\section{Electrostatic scale length and aspect-ratio rule of a HEMT}

\subsection{Model and conventions}

We describe the region under the gate of a high-electron-mobility transistor (HEMT) by a rectangle. The coordinate $x$ runs from the source end, $x=0$, to the drain end, $x=L$, where $L$ is the gate length. The coordinate $y$ runs downward from the gate, $y=0$, and nothing varies along the gate width. A barrier layer of thickness $d$ and permittivity $\varepsilon_b$ fills $0<y<d$. A channel of thickness $t$ and permittivity $\varepsilon_c$ fills $d<y<H$. We write $\varepsilon(y)$ for this piecewise constant permittivity and define
\begin{equation}
H=d+t,\qquad r=\frac{\varepsilon_b}{\varepsilon_c}.
\end{equation}
Electrons, of charge $-q$, move in the channel, where their potential energy is $-q\phi$ plus a constant, $\phi$ being the electrostatic potential. The gate voltage $V_G$ and the drain voltage $V_D\ge0$ are measured from the source. The results hold under the following premises.

\begin{enumerate}
\item The fields are static, and both layers are linear, isotropic dielectrics.
\item The gate is an equipotential, $\phi(x,0)=V_G-V_0$, with a constant offset $V_0$.
\item The transistor is below threshold, and mobile charge is omitted inside the rectangle. The fixed charge density $\rho(y)$ lies within the barrier layer and is independent of $x$ and of the bias.
\item There is no normal field at the lower face of the channel: $\partial_y\phi=0$ at $y=H$.
\item On the end planes the channel is held at $\phi=0$ (source) and $\phi=V_D$ (drain). In the barrier layer the potential on these planes obeys the one-dimensional Poisson equation between the gate value and the channel value.
\end{enumerate}

By the first and third premises the potential satisfies
\begin{equation}
\partial_x(\varepsilon\,\partial_x\phi)+\partial_y(\varepsilon\,\partial_y\phi)=-\rho(y),
\label{eq:poisson}
\end{equation}
with $\phi$ and the normal displacement $\varepsilon\,\partial_y\phi$ continuous at $y=d$.

\subsection{Separating the long-gate potential}

Let $\phi_0(y)$ be the solution of Eq.~\eqref{eq:poisson} that is independent of $x$ and meets the conditions at the gate and at the lower face. Integrating upward from $y=H$, where the field vanishes, gives $\varepsilon\phi_0'(y)=\int_y^H\rho\,dy'$. The channel holds no charge, so $\phi_0$ is constant there. A second integration, across the barrier layer and with the order of the two integrals exchanged, gives this constant:
\begin{equation}
\phi_0(d)=V_G-V_0+\frac{1}{\varepsilon_b}\int_0^d y\,\rho(y)\,dy\equiv V_G-V_P .
\end{equation}
This equation defines the bias-independent voltage $V_P$. We put
\begin{equation}
A=V_P-V_G
\label{eq:A}
\end{equation}
and take $A>0$. Under an infinitely long gate an electron from the source would have to climb an energy $qA$.

Now write $\phi=\phi_0(y)+\psi(x,y)$. Since $\phi_0$ accounts for the fixed charge and for the gate voltage, the remainder obeys a homogeneous problem:
\begin{equation}
\varepsilon\,\partial_x^2\psi+\partial_y(\varepsilon\,\partial_y\psi)=0,\qquad
\psi(x,0)=0,\qquad \partial_y\psi(x,H)=0 .
\label{eq:psi}
\end{equation}
On an end plane, $\phi$ and $\phi_0$ obey the same one-dimensional equation in the barrier layer, so their difference is linear in $y$ there. In the channel the difference is constant. The fifth premise therefore becomes
\begin{equation}
\psi(0,y)=A\,g(y),\qquad \psi(L,y)=(A+V_D)\,g(y),\qquad
g(y)=\begin{cases}y/d,&0\le y\le d,\\ 1,&d\le y\le H.\end{cases}
\label{eq:ends}
\end{equation}
The doping enters this problem through the single number $A$.

\subsection{Transverse modes}

A product $e^{\pm kx}u(y)$ solves Eq.~\eqref{eq:psi} if
\begin{equation}
-(\varepsilon u')'=k^2\varepsilon u,\qquad u(0)=0,\qquad u'(H)=0,
\label{eq:sl}
\end{equation}
with $u$ and $\varepsilon u'$ continuous at $y=d$. This is a regular Sturm--Liouville problem on a finite interval, with positive, piecewise constant coefficients. By the Sturm--Liouville theorem its eigenvalues $k_n^2$ are real and simple, and its eigenfunctions $u_n$ are complete with the weight $\varepsilon$.

Multiply Eq.~\eqref{eq:sl} by any continuous, piecewise smooth function $v$ with $v(0)=0$, and integrate by parts. The boundary term vanishes at the gate because $v=0$ and at the lower face because $u_n'=0$. The two interface terms cancel because $v$ and $\varepsilon u_n'$ are continuous. What remains is
\begin{equation}
\int_0^H\varepsilon\,v'u_n'\,dy=k_n^2\int_0^H\varepsilon\,v\,u_n\,dy .
\label{eq:weak}
\end{equation}
The choice $v=u_n$ shows that $k_n^2>0$, so we take $0<k_1<k_2<\cdots$. The choice $v=u_m$, followed by exchange of $m$ and $n$ and subtraction, shows that $\int_0^H\varepsilon u_mu_n\,dy=0$ for $m\ne n$.

An eigenfunction cannot vanish at $y=H$, since together with $u'(H)=0$ this would make it zero everywhere. We normalise it by $u(H)=1$. The solution that meets both outer conditions is then
\begin{equation}
u(y)=\begin{cases}B\sin ky,&0\le y\le d,\\ \cos k(H-y),&d\le y\le H.\end{cases}
\label{eq:mode}
\end{equation}
Continuity of $u$ and of $\varepsilon u'$ at the interface requires
\begin{equation}
B\sin kd=\cos kt,\qquad rB\cos kd=\sin kt .
\label{eq:match}
\end{equation}
Because $\sin kd$ and $\cos kd$ do not vanish together, these two equations have a common solution $B$ if and only if
\begin{equation}
r\cos kd\,\cos kt=\sin kd\,\sin kt .
\label{eq:polefree}
\end{equation}
Where $\sin kd\cos kt\ne0$ we may divide by this product and multiply by $\varepsilon_c$, which gives the eigenvalue equation
\begin{equation}
\varepsilon_b\cot kd=\varepsilon_c\tan kt .
\label{eq:eigen}
\end{equation}
Squaring and adding the expressions for $B\sin kd$ and $B\cos kd$ in Eq.~\eqref{eq:match} gives
\begin{equation}
B^2=\cos^2kt+r^{-2}\sin^2kt .
\label{eq:B}
\end{equation}

To locate all the roots, apply the product formulas for sines and cosines to Eq.~\eqref{eq:polefree}. It becomes
\begin{equation}
f(k)\equiv\cos kH-\beta\cos k(d-t)=0,\qquad
\beta=\frac{\varepsilon_c-\varepsilon_b}{\varepsilon_c+\varepsilon_b}.
\label{eq:f}
\end{equation}
Since $|\beta|<1$, the sign of $f$ at $k=m\pi/H$ is $(-1)^m$ for each integer $m$, and a root lies between any two neighbouring points of this kind. At a root,
\[
\sin^2kH=1-\beta^2\cos^2k(d-t)>\beta^2\sin^2k(d-t).
\]
Together with $H>|d-t|$, this shows that the slope $f'=-H\sin kH+\beta(d-t)\sin k(d-t)$ has the sign of $-\sin kH$, which is fixed within each interval. Successive simple zeros have slopes of opposite sign, so each interval contains a single root:
\begin{equation}
(n-1)\pi<k_nH<n\pi .
\label{eq:brackets}
\end{equation}

\subsection{The scale length and its limits}

We define the electrostatic scale length by the smallest root,
\begin{equation}
\lambda=1/k_1 .
\end{equation}
On the interval $0<k<\pi/[2\max(d,t)]$, Eq.~\eqref{eq:eigen} can be written
\begin{equation}
\tan kd\,\tan kt=r .
\label{eq:tantan}
\end{equation}
The left side rises monotonically from zero to infinity on this interval, so the one solution there is $k_1$. Both $k_1d$ and $k_1t$ are therefore smaller than $\pi/2$. By Eq.~\eqref{eq:mode}, $u_1$ is positive below the gate and increases all the way to the lower face.

The left side of Eq.~\eqref{eq:tantan} also increases with $d$ and with $t$. Hence $\lambda$ grows when either layer is thickened, and it shrinks when $\varepsilon_b/\varepsilon_c$ is raised. The equation is unchanged when $d$ and $t$ are multiplied by a common factor and $k$ is divided by it. The ratio $\lambda/H$ is thus a function of $r$ and $d/t$ alone.

\paragraph{Equal permittivities.}
For $\varepsilon_b=\varepsilon_c$ we have $\beta=0$, and Eq.~\eqref{eq:f} reduces to $\cos kH=0$. Its smallest root gives
\begin{equation}
k_1=\frac{\pi}{2(d+t)},\qquad \lambda=\frac{2}{\pi}(d+t).
\label{eq:equal}
\end{equation}
For $\varepsilon_c>\varepsilon_b$ the value $f(\pi/2H)=-\beta\cos[\pi(d-t)/2H]$ is negative, while $f(0)=1-\beta$ is positive. The first root then lies below $\pi/2H$, and $\lambda$ exceeds $2H/\pi$.

\paragraph{Strong permittivity contrast.}
Replacing both tangents in Eq.~\eqref{eq:tantan} by their arguments gives
\begin{equation}
k_1\simeq\sqrt{\frac{\varepsilon_b}{\varepsilon_c\,d\,t}}\equiv\frac{1}{\lambda_0}.
\label{eq:lam0}
\end{equation}
To find when this replacement is justified, we bound $\lambda$ on both sides. Dividing Eq.~\eqref{eq:tantan} by $k_1^2dt$ gives
\begin{equation}
\frac{\lambda^2}{\lambda_0^2}=\frac{\tan k_1d}{k_1d}\,\frac{\tan k_1t}{k_1t}>1 .
\label{eq:ratio}
\end{equation}
For an upper bound, write $u_1(y)=\int_0^yu_1'\,dy'$ and apply the Cauchy--Schwarz inequality, followed by Eq.~\eqref{eq:weak} with $v=u_1$:
\[
u_1(y)^2\le\int_0^y\frac{dy'}{\varepsilon}\int_0^H\varepsilon u_1'^2\,dy'
=k_1^2\int_0^y\frac{dy'}{\varepsilon}\int_0^H\varepsilon u_1^2\,dy' .
\]
Multiplying by $\varepsilon(y)$, integrating over $y$ and cancelling the norm of $u_1$ leaves
\begin{equation}
\lambda^2\le\int_0^H\varepsilon(y)\int_0^y\frac{dy'}{\varepsilon(y')}\,dy
=\frac{d^2}{2}+\frac{\varepsilon_c}{\varepsilon_b}\,d\,t+\frac{t^2}{2}.
\label{eq:upper}
\end{equation}
The two bounds combine into
\begin{equation}
1<\frac{\lambda^2}{\lambda_0^2}\le1+\frac r2\left(\frac dt+\frac td\right).
\label{eq:bounds}
\end{equation}
Thus $\lambda$ approaches $\lambda_0$ when
\begin{equation}
\frac{\varepsilon_b}{\varepsilon_c}\ll\min\left(\frac dt,\frac td\right).
\label{eq:contrast}
\end{equation}
Since $(d/\lambda_0)^2=rd/t$ and $(t/\lambda_0)^2=rt/d$, this condition says that both layers are thin compared with $\lambda_0$. It calls for a channel of much higher permittivity than the barrier layer. Thinning both layers in proportion does not help to meet it, because $\lambda/\lambda_0$ is unchanged by that scaling. For equal permittivities, $\lambda/\lambda_0=2(d+t)/(\pi\sqrt{dt})\ge4/\pi$ at any thickness.

\subsection{Penetration of the drain potential}

Expand the end profile as $g=\sum_nc_nu_n$. By orthogonality, $c_n$ is the ratio of $\int_0^H\varepsilon gu_n\,dy$ to $\int_0^H\varepsilon u_n^2\,dy$. The first integral follows from Eq.~\eqref{eq:weak} with $v=g$, whose derivative is $1/d$ in the barrier layer and zero in the channel:
\begin{equation}
\int_0^H\varepsilon\,g\,u_n\,dy=\frac{\varepsilon_b}{k_n^2d}\,[u_n(d)-u_n(0)]
=\frac{\varepsilon_b\cos k_nt}{k_n^2d}.
\end{equation}
The second follows from Eq.~\eqref{eq:mode}:
\begin{equation}
\int_0^H\varepsilon u_n^2\,dy
=\varepsilon_bB_n^2\left(\frac d2-\frac{\sin k_nd\cos k_nd}{2k_n}\right)
+\varepsilon_c\left(\frac t2+\frac{\sin k_nt\cos k_nt}{2k_n}\right).
\end{equation}
The product of the two matching conditions \eqref{eq:match} shows that the trigonometric terms cancel, leaving $(\varepsilon_bB_n^2d+\varepsilon_ct)/2$. Therefore
\begin{equation}
c_n=\frac{2r\cos k_nt}{k_n^2\,d\,(rB_n^2d+t)} .
\label{eq:cn}
\end{equation}
Like $\lambda/H$, these coefficients depend on $r$ and $d/t$ alone. The first is positive because $k_1t<\pi/2$.

Next expand $\psi=\sum_nX_n(x)u_n(y)$. Multiplying Eq.~\eqref{eq:psi} by $u_n$ and integrating twice by parts in $y$ gives $X_n''=k_n^2X_n$. The end conditions \eqref{eq:ends} require $X_n(0)=Ac_n$ and $X_n(L)=(A+V_D)c_n$, so that
\begin{equation}
\psi(x,y)=\sum_{n=1}^\infty c_nu_n(y)\,
\frac{A\sinh k_n(L-x)+(A+V_D)\sinh k_nx}{\sinh k_nL}.
\label{eq:series}
\end{equation}
On the lower face every $u_n$ equals one, and the potential produced there per unit drain voltage is
\begin{equation}
w(x)=\sum_{n=1}^\infty c_n\frac{\sinh k_nx}{\sinh k_nL}.
\label{eq:w}
\end{equation}
At a distance $\xi=L-x$ from the drain,
\[
\frac{\sinh k_nx}{\sinh k_nL}=e^{-k_n\xi}\,\frac{1-e^{-2k_nx}}{1-e^{-2k_nL}}\le e^{-k_n\xi},
\]
and the fraction multiplying the exponential tends to one when $k_nx\gg1$. Each mode of the drain potential thus decays as $e^{-k_n\xi}$. The slowest decay is $e^{-\xi/\lambda}$, which identifies $\lambda$ as the distance over which the drain acts under the gate.

The higher modes can be bounded together. Equation~\eqref{eq:cn} gives $|c_n|\le2r/(k_n^2dt)=2/(k_n\lambda_0)^2$. With $k_n>(n-1)\pi/H$ from Eq.~\eqref{eq:brackets} and $\sum_{m\ge1}m^{-2}=\pi^2/6$, we obtain $\sum_{n\ge2}|c_n|<H^2/(3\lambda_0^2)$. Since $k_n\ge k_2$ in this sum,
\begin{equation}
\left|w(x)-c_1\frac{\sinh k_1x}{\sinh k_1L}\right|
<\frac{H^2}{3\lambda_0^2}\,e^{-k_2(L-x)} .
\label{eq:remainder}
\end{equation}
At the middle of a long gate, the ratio of this bound to the first term falls as $e^{-(k_2-k_1)L/2}$. As a sixth premise we take the gate long enough that the first mode suffices at the top of the energy barrier, with Eq.~\eqref{eq:remainder} bounding the error. From here on we write $k=k_1$ and $c=c_1$.

\subsection{Barrier lowering and threshold shift}

Relative to the source, an electron in the channel has the potential energy $q(A-\psi)$. In the one-mode form $\psi=X_1(x)u_1(y)$, the factor $X_1$ is positive and $u_1$ is largest at $y=H$. At each $x$ the energy is therefore lowest on the lower face, where it equals $qU(x)$ with
\begin{equation}
U(x)=A-c\,\frac{A\sinh k(L-x)+(A+V_D)\sinh kx}{\sinh kL}.
\label{eq:U}
\end{equation}
An electron passing from source to drain crosses every value of $x$, so the least energy it needs is $qU_m$, where $U_m$ is the maximum of $U$.

To find this maximum, write the numerator in Eq.~\eqref{eq:U} as $\tfrac12(Pe^{-kx}+Qe^{kx})$, with
\[
P=Ae^{kL}-(A+V_D),\qquad Q=(A+V_D)-Ae^{-kL}.
\]
We restrict the bias to $A+V_D<A\cosh kL$, which is equivalent to $P>Q$; since $Q>0$, both are then positive. The numerator has its minimum $\sqrt{PQ}$ at
\begin{equation}
x_m=\frac{1}{2k}\ln\frac PQ .
\label{eq:xm}
\end{equation}
This point is $L/2$ at $V_D=0$ and moves toward the source as $V_D$ rises. Multiplying out gives $PQ=A(A+V_D)\,[2\sinh(kL/2)]^2-V_D^2$, and hence
\begin{equation}
U_m=A-\frac{c}{\sinh kL}\sqrt{A(A+V_D)\,[2\sinh(kL/2)]^2-V_D^2}.
\label{eq:Um}
\end{equation}
For $kL\to\infty$ at fixed bias, the lowering $A-U_m$ tends to $2c\sqrt{A(A+V_D)}\,e^{-L/2\lambda}$. The exponent contains half the gate length because the top of the barrier then lies a bounded distance from the middle of the gate.

Expanding Eq.~\eqref{eq:Um} to first order in $V_D$ gives
\begin{equation}
U_m=(1-2\sigma)A-\sigma V_D+O(V_D^2),\qquad
\sigma=\frac{c}{2\cosh(L/2\lambda)} .
\label{eq:linear}
\end{equation}
The coefficient $\sigma$ is the one-mode value of $w(L/2)$. Source and drain each control a fraction $\sigma$ of the potential at the top of the barrier, and by Eq.~\eqref{eq:A} the gate controls the remaining fraction $1-2\sigma$. We require $\cosh(L/2\lambda)>c$, so that this fraction is positive.

Define the threshold voltage $V_T$ as the gate voltage at which $U_m$ equals a fixed positive value $U_T$, and write $A_T=V_P-V_T$. Holding $U_m=U_T$ in Eq.~\eqref{eq:linear} gives $(1-2\sigma)\,dA_T=\sigma\,dV_D$. The coefficient of drain-induced barrier lowering, defined as the fall in threshold voltage per unit drain voltage at $V_D=0$, is therefore
\begin{equation}
\delta\equiv-\left.\frac{dV_T}{dV_D}\right|_{V_D=0}
=\frac{\sigma}{1-2\sigma}
=\frac{c}{2\,[\cosh(L/2\lambda)-c]} .
\label{eq:dibl}
\end{equation}
It is independent of the doping and of the choice of $U_T$.

The same coefficient bounds the shift at finite drain voltage. The maximum of $U$ is at least its value at the midpoint, which by Eq.~\eqref{eq:U} is $(1-2\sigma)A-\sigma V_D$ at any $V_D$. At threshold this gives $A_T\le(U_T+\sigma V_D)/(1-2\sigma)$, with equality at $V_D=0$. Consequently
\begin{equation}
V_T(0)-V_T(V_D)\le\delta\,V_D .
\label{eq:shift}
\end{equation}

Suppose further that the subthreshold current at temperature $T$ is proportional to $\exp(-qU_m/k_BT)$, with $k_B$ the Boltzmann constant and a prefactor independent of $V_G$. At small $V_D$ we have $\partial U_m/\partial V_G=-(1-2\sigma)$, so the gate swing for a tenfold change of current is
\begin{equation}
S=\frac{k_BT}{q}\,\frac{\ln10}{1-2\sigma}=(1+2\delta)\,\frac{k_BT}{q}\ln10 .
\label{eq:swing}
\end{equation}
A limit on $\delta$ thus limits the threshold shift and, at small $V_D$, the subthreshold swing.

\subsection{The aspect-ratio rule}

Let $\delta_*$ be the largest acceptable value of $\delta$, small enough that $c\,(1+1/2\delta_*)>1$, where $1/2\delta_*$ stands for $1/(2\delta_*)$. By Eq.~\eqref{eq:dibl}, the requirement $\delta\le\delta_*$ is equivalent to $\cosh(L/2\lambda)\ge c\,(1+1/2\delta_*)$. Inverting the hyperbolic cosine and dividing by the total thickness gives the aspect-ratio rule,
\begin{equation}
\frac{L}{d+t}\ge\frac{2\lambda}{d+t}\,
\operatorname{arcosh}\!\left[c\left(1+\frac{1}{2\delta_*}\right)\right].
\label{eq:rule}
\end{equation}
The right side depends on $\varepsilon_b/\varepsilon_c$, $d/t$ and $\delta_*$, and not on the absolute size of the device. At fixed permittivities and fixed $d/t$, a shorter gate keeps the same $\delta$ if and only if both layers are thinned in proportion to $L$. The dependence on the tolerance is logarithmic: for $L\gg\lambda$, Eq.~\eqref{eq:dibl} becomes $\delta\simeq c\,e^{-L/2\lambda}$, so each tenfold reduction of $\delta$ takes an additional gate length $2\lambda\ln10$.

For equal permittivities, $B_1=1$ and $\cos kt=\sin kd$, and Eqs.~\eqref{eq:equal} and \eqref{eq:cn} give
\begin{equation}
c=\frac{8H}{\pi^2d}\sin\frac{\pi d}{2H}.
\end{equation}
Since $(\sin z)/z$ decreases on $0<z<\pi/2$, this coefficient lies between $8/\pi^2$ and $4/\pi$. Inserting the larger value in Eq.~\eqref{eq:rule} gives a condition that is sufficient for any division of $H$ between the two layers:
\begin{equation}
\frac{L}{d+t}\ge\frac4\pi\,
\operatorname{arcosh}\!\left[\frac4\pi\left(1+\frac{1}{2\delta_*}\right)\right].
\label{eq:ruleequal}
\end{equation}

In the limit of strong contrast, $r\to0$ at fixed $d/t$, we have $k^2dt/r\to1$ and $\cos kt\to1$, and Eq.~\eqref{eq:B} gives $rB_1^2d\to t$. Then $c\to1$ by Eq.~\eqref{eq:cn}, and the rule becomes
\begin{equation}
L\ge2\sqrt{\frac{\varepsilon_c}{\varepsilon_b}\,d\,t}\;
\operatorname{arcosh}\!\left(1+\frac{1}{2\delta_*}\right).
\end{equation}

\subsection{Numerical illustration}

Consider a model of a GaAs pseudomorphic HEMT with $L=100$~nm at $T=300$~K, and set the tolerance to $\delta_*=0.1$. We assume thicknesses $d=15$~nm and $t=10$~nm and a relative permittivity of 12 for the barrier layer. As a further assumption, the channel is assigned the static dielectric constant of GaAs, for which the compiled value is 12.87 (Rakita 2019). The results are those of this model.

With $r=0.932$, the first two roots of Eq.~\eqref{eq:f} are $k_1H=1.537$ and $k_2H=4.733$, so that
\begin{equation}
\lambda=16.3\ \mathrm{nm},\qquad 1/k_2=5.28\ \mathrm{nm}.
\end{equation}
The scale length lies between the lower bound $\lambda_0=12.7$~nm and the upper bound of 18.0~nm from Eq.~\eqref{eq:upper}. The equal-permittivity formula \eqref{eq:equal} gives 15.9~nm, which is too small by 2.1\%. Condition \eqref{eq:contrast} is not met, and $\lambda_0$ is too small by 22\%.

Equation~\eqref{eq:cn} gives $c=1.088$. The gate is 6.15 scale lengths long, and Eq.~\eqref{eq:linear} gives $\sigma=0.0501$. By Eq.~\eqref{eq:remainder}, all higher modes together change $w(L/2)$ by no more than about 0.2\% of this value. Equations~\eqref{eq:dibl} and \eqref{eq:swing} then give
\begin{equation}
\delta=55.7\ \mathrm{mV/V},\qquad S=66.2\ \mathrm{mV/decade}.
\end{equation}
Using $\lambda_0$ in place of $\lambda$, with the same $c$, would underestimate $\delta$ by a factor of 2.5.

For an assumed threshold criterion $U_T=0.2$~V and a drain voltage $V_D=1$~V, solving Eq.~\eqref{eq:Um} gives $A_T=0.257$~V, compared with 0.222~V at zero drain voltage. The top of the barrier has moved to $x_m=37.0$~nm. The threshold falls by 34.5~mV, within the bound of 55.7~mV set by Eq.~\eqref{eq:shift}.

Finally, the rule \eqref{eq:rule} requires $L/(d+t)\ge3.33$, against 3.47 from the equal-permittivity form \eqref{eq:ruleequal}. The model has $L/(d+t)=4.0$ and meets the tolerance. With these layers the gate could be shortened to 83.4~nm; with the 100~nm gate and the same ratio $d/t$, barrier layer and channel together may be at most 30.0~nm thick.

The gate length $L$ is varied in the figure, which shows $\delta$ from Eq.~\eqref{eq:dibl} at fixed $d=15$~nm, $t=10$~nm and $r=0.932$. The coefficient crosses the tolerance $\delta_*$ at $L=83.4$~nm and, for longer gates, approaches $c\,e^{-L/2\lambda}$, which falls tenfold with every additional $2\lambda\ln10=74.9$~nm. With $\lambda_0$ in place of $\lambda$ and the same $c$, the curve lies too low and falls too steeply, so the factor by which it underestimates $\delta$ grows with the gate length.

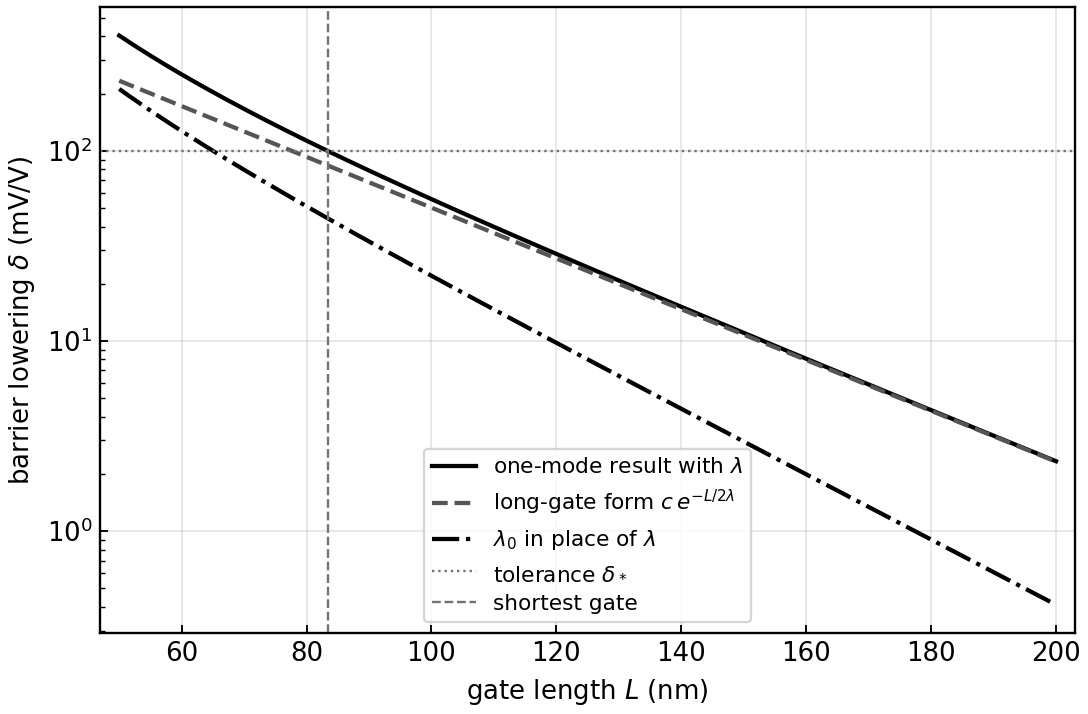

